**Conventions.** $e^2$ stands for $q_e^2/(4\pi\varepsilon_0)$, with $q_e$ the elementary charge. $S_e$ is the electronic stopping cross section per atom, an energy times an area. In a target of $N$ independent atoms per volume the mean energy loss per path length is $NS_e$.

**Premises.**

1. The projectile is a bare point charge $Z_1q_e$ of mass $M$ and non-relativistic speed $v$. It is treated in first Born approximation.
2. The target atom has a fixed nucleus and $Z_2$ electrons of mass $m$, with Hamiltonian $H=\sum_j p_j^2/2m+V(\mathbf r_1,\dots,\mathbf r_{Z_2})$. Its eigenstates are $|n\rangle$, with energies $E_n$ counted from the ground state, so $H|0\rangle=0$. Sums over $n$ include the continuum, and atoms are randomly oriented.
3. "Heavy" means $m/M\to0$ at fixed $v$. "Fast" means that terms vanishing as $v\to\infty$ within the non-relativistic theory are dropped.
4. Two regularity conditions on the target, (R1) and (R2), are stated where they enter.

### Comment 1. Where the nuclear charge and the mass $M$ go

The interaction is
$$U=\frac{Z_1Z_2e^2}{R}-\sum_j\frac{Z_1e^2}{|\mathbf R-\mathbf r_j|}.$$
Let $\hbar\mathbf k$ and $\hbar\mathbf k'$ be the projectile momenta before and after, and $\mathbf q=\mathbf k-\mathbf k'$. The Born cross section for exciting state $n$ is
$$\frac{d\sigma_n}{d\Omega}=\left(\frac{M}{2\pi\hbar^2}\right)^2\frac{k'}{k}\left|\int e^{i\mathbf q\cdot\mathbf R}\langle n|U|0\rangle\,d^3R\right|^2 .$$

The Fourier transform of $e^{-aR}/R$ is $4\pi/(q^2+a^2)$, which tends to $4\pi/q^2$ as $a\to0$. Shifting the origin to $\mathbf r_j$ supplies a factor $e^{i\mathbf q\cdot\mathbf r_j}$. The nuclear term does not contain electron coordinates, so for $n\neq0$ it is proportional to $\langle n|0\rangle=0$. With
$$\rho=\sum_j e^{i\mathbf q\cdot\mathbf r_j},\qquad F_n(q)=\langle n|\rho|0\rangle ,$$
the squared integral is $(4\pi Z_1e^2/q^2)^2|F_n|^2$.

From $q^2=k^2+k'^2-2kk'\cos\theta$ follows $q\,dq=kk'\sin\theta\,d\theta$, hence $d\Omega=2\pi q\,dq/(kk')$ after integration over azimuth. Random orientation lets $|F_n|^2$ be averaged over the directions of $\mathbf q$. Inserting $k=Mv/\hbar$ gives
$$d\sigma_n=\frac{8\pi Z_1^2e^4}{\hbar^2v^2}\,|F_n(q)|^2\,\frac{dq}{q^3}.$$
The mass $M$ has cancelled and survives in the limits of $q$ alone.

### Comment 2. Why the generalised oscillator strength appears

Stopping weights each cross section by its energy loss $E_n$. Write $Q=\hbar^2q^2/2m$ and define
$$f_n(q)=\frac{E_n}{Q}\,|F_n(q)|^2 .$$
Then $E_n\,d\sigma_n=(4\pi Z_1^2e^4/mv^2)\,f_n(q)\,dq/q$, and
$$S_e=\frac{4\pi Z_1^2e^4}{mv^2}\,\Lambda,\qquad \Lambda=\sum_n\int_{\text{allowed}}f_n(q)\,\frac{dq}{q}.$$
All terms are non-negative, so sum and integral may be taken in either order.

### Comment 3. The sum rule at every $q$

The potential $V$ commutes with $\rho$, so the kinetic energy alone contributes to the commutator with $H$. For each electron, $e^{-i\mathbf q\cdot\mathbf r}\,\mathbf p\,e^{i\mathbf q\cdot\mathbf r}=\mathbf p+\hbar\mathbf q$, which leads to
$$[\rho^\dagger,[H,\rho]]=Z_2\,\frac{\hbar^2q^2}{m}=2Z_2Q .$$
Terms with two different electrons vanish because their operators commute.

Take the ground-state expectation value. Since $H|0\rangle=0$, two of the four products drop out, and inserting a complete set in the others gives
$$\sum_nE_n\left(|\langle n|\rho|0\rangle|^2+|\langle n|\rho^\dagger|0\rangle|^2\right)=2Z_2Q .$$
Replacing $\rho$ by $\rho^\dagger$ reverses $\mathbf q$, so the two parts are equal after the average over directions. Therefore
$$\sum_nf_n(q)=Z_2\quad\text{for every }q>0 .$$

As $q\to0$, orthogonality removes the constant term of $\rho$, and $f_n(q)$ tends to the dipole oscillator strength
$$f_n=\frac{2mE_n}{\hbar^2}\Big|\langle n|\sum_jz_j|0\rangle\Big|^2 ,$$
averaged over orientations. The same commutator argument with $\sum_jz_j$ in place of $\rho$ gives $\sum_nf_n=Z_2$. The mean excitation energy $I$ is defined by
$$Z_2\ln I=\sum_nf_n\ln E_n ,$$
with all energies in one common unit. A change of unit adds the same constant to both sides, because the weights sum to $Z_2$.

### Comment 4. The limits are one inequality

Energy conservation reads
$$E_n=\frac{\hbar^2}{2M}\left(k^2-|\mathbf k-\mathbf q|^2\right)=\hbar\,\mathbf q\cdot\mathbf v-\frac{\hbar^2q^2}{2M}.$$
For $m/M\to0$ the allowed region is therefore $E_n\le\hbar qv$. At fixed $n$ this is a lower limit, $q\ge E_n/\hbar v$. At fixed $q$ it is an upper limit on the energy. The second reading will supply the cut-off at large $q$.

Choose a fixed $q_0>0$, independent of $v$, and split $\Lambda=\Lambda_<+\Lambda_>$ there.

### Comment 5. The soft part does not need a small $q_0$

Condition (R1): the sum defining $\ln I$ converges absolutely, and $\sum_n|f_n(q)-f_n|/q$ is integrable from $0$ to $q_0$.

Write $f_n(q)=f_n+[f_n(q)-f_n]$. The first term gives
$$\sum_{E_n<\hbar vq_0}f_n\ln\frac{\hbar vq_0}{E_n}\;\longrightarrow\;Z_2\ln\frac{\hbar vq_0}{I},$$
in the sense that the difference of the two sides vanishes as $v\to\infty$. That difference is $\sum_{E_n>\hbar vq_0}f_n\ln(E_n/\hbar vq_0)$, the tail of a convergent sum.

In the second term the lower limits $E_n/\hbar v$ go to zero. By (R1) and dominated convergence it tends to
$$\int_0^{q_0}\frac{dq}{q}\sum_n\left[f_n(q)-f_n\right]=\int_0^{q_0}\frac{dq}{q}\,(Z_2-Z_2)=0 .$$
Individual strengths may change between $0$ and $q_0$. The sum rule makes these changes cancel.

### Comment 6. Why the hard part stops at $\hbar q=2mv$

Condition (R2): for $q\ge q_0$ the strength is concentrated around $E=Q$, the energy of a free electron struck at rest, with
$$\sum_nf_n(q)(E_n-Q)^2\le CQ ,$$
where $C$ does not depend on $v$.

For one bound electron (R2) can be derived. Put $D=\hbar\mathbf q\cdot\mathbf p/m$, so that $\rho^\dagger H\rho=H+Q+D$. Then
$$Q\sum_nf_n(E_n-Q)^2=\langle(H+D)(H+Q+D)(H+D)\rangle=Q\langle D^2\rangle+\langle DHD\rangle+\langle D^3\rangle .$$
The last term is odd in $\mathbf q$ and averages to zero. Since $H|0\rangle=0$, the middle one is $\tfrac12\langle[D,[H,D]]\rangle$. With $p_q$ and $\partial_q$ the components along $\mathbf q$,
$$\sum_nf_n(E_n-Q)^2=\frac{2Q}{m}\langle p_q^2\rangle+\frac{\hbar^2}{m}\langle\partial_q^2V\rangle ,$$
which has the form required by (R2) when both expectation values are finite. For several interacting electrons (R2) remains a premise.

Now set $\hbar q=2mvx$. Then $Q=2mv^2x^2$, and the condition $E_n\le\hbar qv$ becomes $E_n\le Q/x$. Chebyshev's inequality bounds the misplaced strength:

- For $x<1$, forbidden states lie at least $Q(1/x-1)$ above $Q$. Their strength is at most $C/[2mv^2(1-x)^2]$.
- For $x>1$, allowed states lie at least $Q(1-1/x)$ below $Q$. Their strength is at most $C/[2mv^2(x-1)^2]$.

Compare the allowed strength with a step that equals $Z_2$ for $x<1$ and zero for $x>1$. Let $x_0=\hbar q_0/2mv$ and $0<\delta<1$. The error in $\Lambda_>$ is at most
$$Z_2\ln\frac{1+\delta}{1-\delta}+\frac{C}{2mv^2}\left[\frac{\ln(1/x_0)}{\delta^2}+\frac1\delta\right].$$
Let $v\to\infty$ first. The bracket grows like $\ln v$, so its term vanishes. Then let $\delta\to0$, which removes the first term. Hence
$$\Lambda_>\;\longrightarrow\;Z_2\int_{x_0}^1\frac{dx}{x}=Z_2\ln\frac{2mv}{\hbar q_0}.$$

If $M$ is kept finite, the line $E=Q$ meets the bound of Comment 4 at $\hbar q=2mv/(1+m/M)$. This lowers the logarithm by $\ln(1+m/M)$, which vanishes in the heavy limit.

### Comment 7. The factor 2 and the result

The auxiliary $q_0$ cancels in the sum:
$$\Lambda=Z_2\ln\frac{\hbar vq_0}{I}+Z_2\ln\frac{2mv}{\hbar q_0}=Z_2\ln\frac{2mv^2}{I}.$$
One power of $v$ comes from the soft limit and one from the hard limit. The 2 comes from the hard limit, where $Q=\hbar qv$. Thus, under the stated premises,
$$\boxed{S_e=\frac{4\pi Z_1^2e^4Z_2}{mv^2}\,\ln\frac{2mv^2}{I}}$$

The free-electron line $E=Q$ crosses the bound $E=\hbar qv$ at $\hbar q=2mv$ and lies above it, in the forbidden region, at larger $q$. Both energies are plotted in units of $2mv^2$ against $\hbar q/2mv$ on logarithmic axes, with the level $E=I$ drawn for $2mv^2/I=$ 100. This level meets the bound at $\hbar q=I/v$, and the interval in $\ln q$ between the two marked momenta is the logarithm $\ln(2mv^2/I)$ of the result.

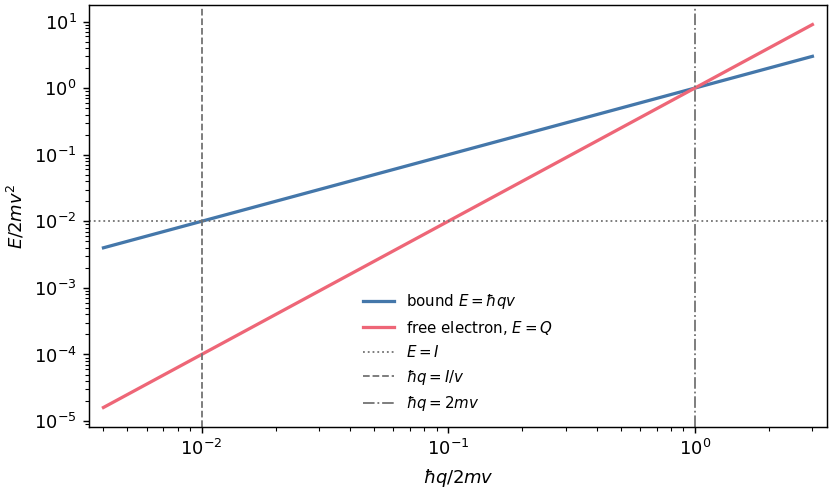

### Comment 8. A test without the split

Take one electron in an isotropic harmonic well of angular frequency $\omega$. With $s=Q/\hbar\omega$, the states excited along $\mathbf q$ have $E_n=n\hbar\omega$ and $|F_n|^2=e^{-s}s^n/n!$, so
$$f_n=\frac{e^{-s}s^{n-1}}{(n-1)!}.$$
At $s=0$ the whole strength sits in $n=1$, and $I=\hbar\omega$. Put $B=2mv^2/\hbar\omega$. Since $dq/q=ds/2s$ and the lower limit $q=n\omega/v$ means $s=n^2/B$,
$$\Lambda=\frac12\sum_{n\ge1}\int_{n^2/B}^\infty\frac{e^{-s}s^{n-2}}{(n-1)!}\,ds .$$
For $B=$ 100, the terms up to $n=$ 150 add up to 4.574, while $\ln B=$ 4.605.

### Comment 9. Numbers for 2 MeV protons in a silicon model

The model target consists of independent atoms with silicon's atomic number, $Z_2=$ 14. Its mean excitation energy $I=$ 170 eV and its atomic density $N=$ 5 × 10²² cm⁻³ are assumed parameters, so the stopping values below belong to the model.

For a proton of kinetic energy $E_p=$ 2 MeV:

- The speed is $v=\sqrt{2E_p/M}=$ 1.96 × 10⁷ m/s, or $v/c=$ 0.0653.
- The largest transfer to a free electron at rest is $2mv^2=$ 4360 eV.
- The logarithm is $\ln(2mv^2/I)=$ 3.24. The recoil term of Comment 6 would lower it by 5.44 × 10⁻⁴.
- The stopping cross section is $S_e=$ 5.43 × 10⁻¹⁵ eV cm².
- The energy loss per path length is $NS_e=$ 27.2 eV/nm.

Doubling the assumed $I$ subtracts $\ln2$ from the logarithm and lowers $S_e$ by 21.4 percent.